# Transverse spreading of a recolliding electron: seven changes

A linearly polarised field of wavelength $\lambda$ = 1800 nm and intensity $I$ = 10¹⁴ W/cm² releases an electron from a model of N₂ and drives it back to the ion. The model has one active electron with an assumed ionisation potential $I_p$ = 15.5 eV, and all numbers below belong to this model. How do the width of the returning packet and its density on the axis respond when

1. the wavelength is halved at fixed intensity,
2. the wavelength is doubled at fixed intensity,
3. the intensity is doubled,
4. the ionisation potential is lowered by a quarter,
5. the wavelength is doubled and the intensity divided by four,
6. a weak perpendicular field makes the polarisation elliptical,
7. the bound state has a nodal plane that contains the field?

The answers follow from the photoelectron momentum distribution near the main saddle,

$$w(\mathbf p)\propto\exp\left[-\frac{c_1p_\parallel^2+c_2p_\perp^2}{\omega}\right],\qquad c_1=\operatorname{arcsinh}\gamma-\frac{\gamma}{\sqrt{1+\gamma^2}},\qquad c_2=\operatorname{arcsinh}\gamma.\tag{1}$$

## Comments on the distribution

**On the symbols.** Formulas are in atomic units, with electron charge $-1$. The field is $F\cos\omega t$ along $z$, uniform in space, and $I=\epsilon_0cF^2/2$ in SI units. Its vector potential is $A(t)=-p_F\sin\omega t$, with $p_F=F/\omega$. The drift momentum $\mathbf p$ has the component $p_\parallel$ along $z$ and the magnitude $p_\perp$ in the $xy$ plane, and the velocity along $z$ is $p_\parallel+A$. Further, $\kappa=\sqrt{2I_p}$, the Keldysh parameter is $\gamma=\kappa/p_F$, and the ponderomotive energy is $U_p=p_F^2/4$.

**On the premises.** The released electron feels the laser field and no force from the ion. The bound state is neither shifted nor depleted. The ionisation amplitude is then a time integral of a prefactor times $e^{iS}$, with

$$S(\mathbf p,t)=\frac12\int_0^t\left[(p_\parallel+A)^2+p_\perp^2+\kappa^2\right]dt'.$$

We evaluate it by the saddle-point method, taking the exponent to be large, and treat the prefactor as independent of $\mathbf p$ until change 7. We keep the single saddle that belongs to the field maximum at $t=0$, so that (1) describes one burst of electrons, without interference between half-cycles.

**On where the saddle lies.** Put $\varphi=\omega t$, $q=p_\parallel/p_F$ and $g=\sqrt{\kappa^2+p_\perp^2}/p_F$. The integral is

$$S=\frac{p_F^2}{2\omega}\left[\left(q^2+g^2+\tfrac12\right)\varphi+2q(\cos\varphi-1)-\tfrac14\sin2\varphi\right].$$

The condition $\partial S/\partial t=0$ reads $(q-\sin\varphi)^2+g^2=0$. Its root in the upper half-plane next to the field maximum is

$$\omega t_s=\arcsin(q+ig),\tag{2}$$

and $w\propto e^{-W}$ with $W=2\operatorname{Im}S(\mathbf p,t_s)$. The main saddle is the one for $\mathbf p=0$. There $g=\gamma$ and $t_s=i\tau$, with

$$\tau=\frac{\operatorname{arcsinh}\gamma}{\omega},\qquad W_0=\frac{p_F^2}{\omega}\left[\left(\gamma^2+\tfrac12\right)\operatorname{arcsinh}\gamma-\tfrac12\gamma\sqrt{1+\gamma^2}\right].\tag{3}$$

**On why $c_2$ has one term.** The saddle moves when $\mathbf p$ changes, but $\partial S/\partial t$ vanishes there, so the motion drops out of the first derivatives of $S_s=S(\mathbf p,t_s)$:

$$\frac{\partial S_s}{\partial(p_\perp^2)}=\frac{t_s}{2},\qquad\frac{\partial S_s}{\partial p_\parallel}=\int_0^{t_s}(p_\parallel+A)\,dt.\tag{4}$$

The first relation adds $\tau p_\perp^2$ to $W$. Hence $c_2/\omega=\tau$: the transverse coefficient is the imaginary part of the ionisation time.

Differentiating $\operatorname{Im}t_s=\operatorname{arcsinh}(g)/\omega$ once more, at $p_\parallel=0$, gives the next term of $W$, namely $p_\perp^4/(4\kappa F\sqrt{1+\gamma^2})$. Where the quadratic term equals 1, this term is 0.011 for the starting conditions. From here on we keep the quadratic term alone.

**On why $c_1$ has two.** At $\mathbf p=0$ the second integral in (4) equals $(F/\omega^2)(\sqrt{1+\gamma^2}-1)$. This is real, so $W$ has no term linear in $p_\parallel$. In the second derivative the motion of the saddle does enter:

$$\frac{\partial^2S_s}{\partial p_\parallel^2}=t_s+\left[p_\parallel+A(t_s)\right]\frac{\partial t_s}{\partial p_\parallel}.$$

At the main saddle, (2) gives $p_\parallel+A(t_s)=-i\kappa$ and $\partial t_s/\partial p_\parallel=1/(F\sqrt{1+\gamma^2})$. The right side is therefore $ic_1/\omega$, which adds $c_1p_\parallel^2/\omega$ to $W$ and completes (1). The standard deviations of single Cartesian components are

$$\sigma_\parallel=\sqrt{\frac{\omega}{2c_1}},\qquad\sigma_\perp=\sqrt{\frac{\omega}{2c_2}}.\tag{5}$$

**On the tunnelling limit.** Differentiating the two coefficients with respect to $\gamma$ and integrating back gives

$$c_1=\gamma^3\int_0^1\frac{x^2\,dx}{(1+\gamma^2x^2)^{3/2}},\qquad c_2=\gamma\int_0^1\frac{dx}{(1+\gamma^2x^2)^{1/2}}.\tag{6}$$

Thus $c_1$ is positive, and by (1) it is smaller than $c_2$: the distribution is elongated along the field. For $\gamma\to0$ the integrals tend to $1/3$ and 1, and

$$w\propto\exp\left[-\frac{\gamma^3p_\parallel^2}{3\omega}-\frac{\kappa p_\perp^2}{F}\right],\qquad W_0\to\frac{2\kappa^3}{3F}.\tag{7}$$

The frequency has left the transverse term. It stays in the longitudinal term because that term records the spread of birth times. An electron born at rest at a small phase $\varphi$ has $p_\parallel\simeq p_F\varphi$. Putting the instantaneous field $F\cos\varphi$ into $2\kappa^3/(3F)$ adds $\kappa^3\varphi^2/(3F)$ to the exponent, and this equals $\gamma^3p_\parallel^2/(3\omega)$.

## Comments on the returning packet

**On passing from momentum to position.** A spatial width needs the phase of the amplitude, which (1) has lost and (4) retains. At fixed $p_\parallel$ the amplitude contains $\exp(ip_\perp^2t_s/2)$, and free transverse motion up to time $t$ supplies $\exp(-ip_\perp^2t/2)$. With the flight time $T=t-\operatorname{Re}t_s$ their product is $\exp[-p_\perp^2(\tau+iT)/2]$. Its two-dimensional Fourier transform, at distance $\rho$ from the axis, is

$$\psi\propto\frac{1}{\tau+iT}\exp\left[-\frac{\rho^2}{2(\tau+iT)}\right].$$

Normalised to one electron in the transverse plane, the density is

$$|\psi|^2=n\,e^{-\rho^2/R^2},\qquad R^2=\tau+\frac{T^2}{\tau},\qquad n=\frac{1}{\pi R^2}.\tag{8}$$

Here $R$ is both the $1/e$ radius and the root-mean-square radius, and $n$ is the probability per area on the axis. A longer $\tau$ gives a wider packet at birth and a slower expansion. For $T>\tau$ the slower expansion wins, and $R$ falls as $\tau$ grows.

**On the flight time.** We take $T$ from the classical electron that starts at rest at $z=0$ at phase $\varphi_b$ and returns with the greatest energy. Its velocity is $p_F(\sin\varphi_b-\sin\varphi)$. With return phase $\varphi_r$ and $\theta=\varphi_r-\varphi_b$, the conditions of return and of stationary return energy are

$$\theta\sin\varphi_b=\cos\varphi_b-\cos\varphi_r,\qquad\theta\cos\varphi_r=\sin\varphi_r-\sin\varphi_b.$$

Both are met by $\varphi_r=3\pi/2-\varphi_b$ with $(\theta-1)\tan\varphi_b=1$. The root is $\varphi_b$ = 0.313 rad, with $\theta$ = 4.086 rad, and the return energy $2U_p(\sin\varphi_r-\sin\varphi_b)^2$ is 3.17 $U_p$. These phases contain neither $F$, $\omega$ nor $I_p$, so $T=\theta/\omega$ with the same $\theta$ in changes 1 to 5. We assign this electron the main-saddle value of $\tau$, a premise tested below. Then

$$R^2=\frac{\theta^2+c_2^2}{\omega c_2},\qquad R\to R_t=\frac{\theta}{\omega}\sqrt{\frac F\kappa}\quad(\gamma\to0).\tag{9}$$

**On the starting values.** In atomic units $F$ = 0.0534, $\omega$ = 0.0253 and $\kappa$ = 1.07. They give $\gamma$ = 0.506, $c_1$ = 0.0351, $c_2$ = 0.487 and $W_0$ = 14.8. The momentum widths (5) are $\sigma_\parallel$ = 0.600 and $\sigma_\perp$ = 0.161 atomic units.

The imaginary time is $\tau$ = 0.465 fs and the flight lasts 3.90 fs. During the flight the radius grows from 0.232 nm to $R$ = 1.96 nm, against $R_t$ = 1.91 nm in the tunnelling limit. The electron returns with 96.0 eV and an axial density $n$ = 0.0827 nm⁻².

## Changes 1 to 5 by reasoning

In the tunnelling limit the radius is a transverse speed, $\sqrt{F/\kappa}$, times a flight time proportional to $\lambda$. Since $F\propto I^{1/2}$ and $\kappa\propto I_p^{1/2}$, equations (5), (7) and (9) give

$$\sigma_\parallel\propto\lambda\left(\frac I{I_p}\right)^{3/4},\quad\sigma_\perp\propto\left(\frac I{I_p}\right)^{1/4},\quad R\propto\lambda\left(\frac I{I_p}\right)^{1/4},\quad n\propto\frac1{\lambda^2}\left(\frac{I_p}I\right)^{1/2}.\tag{10}$$

**Changes 1 and 2, the wavelength.** The field and the binding stay the same, and so does the transverse speed. Halving the wavelength halves the flight time, so $R$ should halve and $n$ should rise fourfold. Doubling it should double $R$ and leave a quarter of $n$. The width $\sigma_\parallel$ follows $\lambda$, because the same range of birth phases is multiplied by a different $p_F$.

**Change 3, the intensity.** The stronger field shortens $\tau\simeq\kappa/F$. The packet starts narrower and spreads faster for the same time. Thus $R$ should grow by $2^{1/4}$ and $n$ should be multiplied by $2^{-1/2}$. The longitudinal width gains $2^{3/4}$, because both $p_F$ and the range of birth phases grow.

**Change 4, the binding.** Weaker binding also shortens $\tau$. By (10) it acts like an intensity raised by $4/3$, so $R$ should grow by $(4/3)^{1/4}$. Unlike a rise in intensity, it leaves the classical return energy unchanged.

**Change 5, fixed return energy.** Here $F$ and $\omega$ are both halved, so $U_p$ and $\gamma$ keep their values. The flight time doubles while the transverse speed falls by $\sqrt2$. Hence $R$ should grow by $\sqrt2$ and $n$ should halve.

**On the sign of the error in these predictions.** Both integrals in (6) decrease as $\gamma$ grows. The widths $\sigma_\parallel$ and $\sigma_\perp$ therefore exceed their tunnelling values by factors that increase with $\gamma$. So does the radius, since

$$\frac{R^2}{R_t^2}=\frac{\gamma}{c_2}\left(1+\frac{c_2^2}{\theta^2}\right).$$

Change 1 raises $\gamma$, so its three width ratios must come out above the predictions. Changes 2, 3 and 4 lower $\gamma$, so theirs must come out below. In change 5 the factors cancel, and the prediction holds at any $\gamma$.

All three widths rise above their tunnelling values as $\gamma$ grows, $\sigma_\parallel$ much faster than $R$ and $\sigma_\perp$. The curves show (5) and (9) divided by their forms for $\gamma\to0$, at fixed $\theta$ = 4.086 rad, with vertical lines at the starting point and at changes 1 and 2. At the starting point the excess is 11 per cent for $\sigma_\parallel$, 2.7 per cent for $R$ and 2.0 per cent for $\sigma_\perp$.

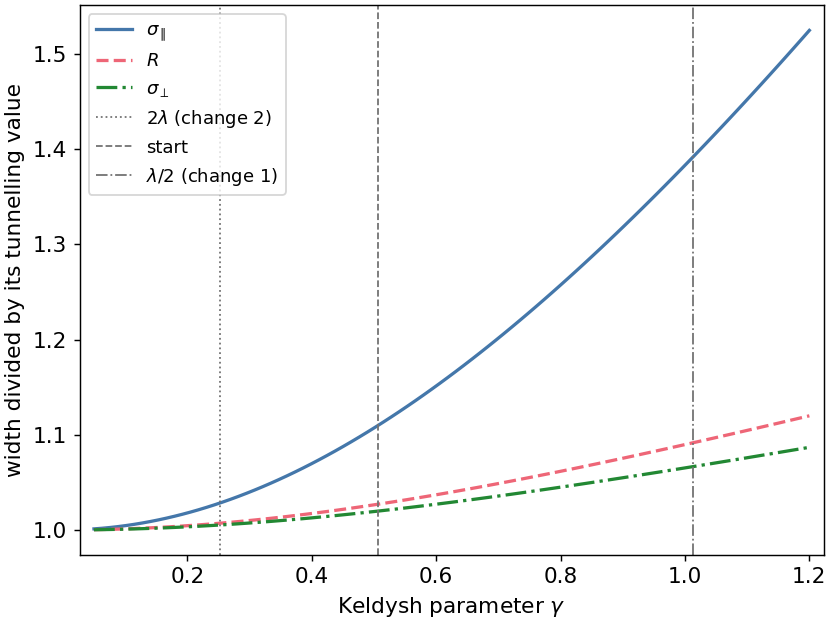

## Changes 1 to 5 by calculation

The table uses (5), (8) and (9) with the full coefficients of (1). The last four columns give the new value divided by the starting value, with the prediction (10) in brackets.

| Change | New $\gamma$ | $\sigma_\parallel$ | $\sigma_\perp$ | $R$ | $n$ |
|---|---|---|---|---|---|
| 1: $\lambda/2$ | 1.01 | 0.627 (1/2) | 1.05 (1) | 0.531 (1/2) | 3.54 (4) |
| 2: $2\lambda$ | 0.253 | 1.85 (2) | 0.986 (1) | 1.96 (2) | 0.260 (1/4) |
| 3: $2I$ | 0.358 | 1.60 (1.68) | 1.18 (1.19) | 1.17 (1.19) | 0.725 (0.707) |
| 4: $3I_p/4$ | 0.438 | 1.21 (1.24) | 1.070 (1.075) | 1.068 (1.075) | 0.877 (0.866) |
| 5: $2\lambda$, $I/4$ | 0.506 | 0.707 ($1/\sqrt2$) | 0.707 ($1/\sqrt2$) | 1.41 ($\sqrt2$) | 0.500 (1/2) |

Each departure has the sign deduced above. In change 1 the transverse momentum width rises by 4.6 per cent, an effect absent from (7). Its source is the factor $c_2/\gamma$ in $\tau=(\kappa/F)(c_2/\gamma)$, which falls as the frequency rises.

**On small changes.** From (1), $d\ln c_2/d\ln\gamma=1-c_1/c_2$, and $\gamma\propto\lambda^{-1}(I_p/I)^{1/2}$. The logarithmic derivative of (9) is then

$$d\ln R=\frac{1+s}{2}\,d\ln\lambda+\frac s4\,(d\ln I-d\ln I_p),\qquad s=\left(1-\frac{c_1}{c_2}\right)\frac{\theta^2-c_2^2}{\theta^2+c_2^2}.$$

For $c_2<\theta$ we have $0<s<1$. Throughout that range the responses of $R$ keep the signs given by (10) and are weaker in size. At the starting point $s$ = 0.902, so the local exponent of $\lambda$ is 0.951 instead of 1, and that of $I$ is 0.225 instead of $1/4$.

**On density per electron and number of electrons.** The density $n$ refers to one released electron, while the peak weight of the burst contains $e^{-W_0}$. By (3), this exponential factor is multiplied by 68 in change 3 and by 170 in change 4. In both cases the product $ne^{-W_0}$ rises although $n$ falls. In change 5 the exponent $W_0$ doubles, because $p_F$ and $\gamma$ are fixed and $\omega$ is halved. There $e^{-W_0}$ and $n$ both fall.

**On using the main saddle for a returning electron.** The chosen trajectory has drift momentum $p_F\sin\varphi_b$, which is 1.08 times $\sigma_\parallel$ at the starting point. Its own saddle follows from (2) with $q=\sin\varphi_b$ and $g=\gamma$. Relation (4) holds there too, so (8) becomes

$$R^2=\frac{|\varphi_r/\omega-t_s|^2}{\operatorname{Im}t_s}$$

at the same return phase. This multiplies the starting radius by 0.992. It alters the radius ratios in the table by at most 2.3 per cent and reverses none of the responses of $R$.

## Change 6: ellipticity

**By reasoning.** Add a field $\varepsilon F\sin\omega t$ along $y$, with $\varepsilon$ = 0.1, keeping the field along $z$ fixed. We take the packet at birth to be that of linear polarisation and let the added field act during the flight. A uniform force translates a packet without changing its shape, so $R$ stays the same while the centre misses the ion. The density at the ion must fall for either sign of $\varepsilon$, with a logarithm quadratic in $\varepsilon$. The miss distance scales as $\varepsilon F/\omega^2\propto\varepsilon\lambda^2$, whereas $R_t\propto\lambda$. Doubling the wavelength should therefore halve the ellipticity needed for a given loss.

**By calculation.** The centre moves with velocity $\varepsilon p_F(\cos\varphi-\cos\varphi_b)$. Integration from $\varphi_b$ to $\varphi_r$, with the relations between these phases, gives

$$y_r=-\frac{\varepsilon FD}{\omega^2},\qquad D=\theta(\cos\varphi_b+\sin\varphi_b).$$

By (8), the density at the ion is multiplied by $\exp(-y_r^2/R^2)$, and it is halved at

$$\varepsilon_{1/2}=\sqrt{\ln2}\,\frac{R\omega^2}{FD}.$$

With $D$ = 5.15, the miss distance is 2.27 nm and the density factor is 0.262. The half-value ellipticity is 0.0720 at the starting wavelength and 0.0353 at twice that wavelength. Their ratio, 0.490, lies below the predicted $1/2$ because $R$ grows by less than a factor of 2 in change 2.

## Change 7: a nodal plane

**By reasoning.** Let the bound state be odd under $x\to-x$, with the same $I_p$, and return to linear polarisation. The field along $z$ preserves this parity, so the packet vanishes on the plane $x=0$ at all times. We model the prefactor as proportional to $p_x$. The exponent in (1) is unchanged, but the weight $p_x^2$ triples $\langle p_x^2\rangle$ and leaves $\langle p_y^2\rangle$ as it was. The mean square transverse momentum doubles, so the root-mean-square radius should grow by $\sqrt2$.

**By calculation.** Multiplication by $p_x$ acts on $\psi$ as $-i\,\partial/\partial x$. After normalisation the density is

$$|\psi|^2=\frac{2x^2}{\pi R^4}\,e^{-\rho^2/R^2},\qquad\langle\rho^2\rangle=2R^2,$$

with $R$ from (9). The root-mean-square radius rises from 1.96 nm to 2.77 nm, as predicted. The density on the axis drops to zero, and the packet returns as two lobes with maxima at $x=\pm R$, $y=0$, each of height $2n/e$, or 0.736 times the axial density of the nodeless packet.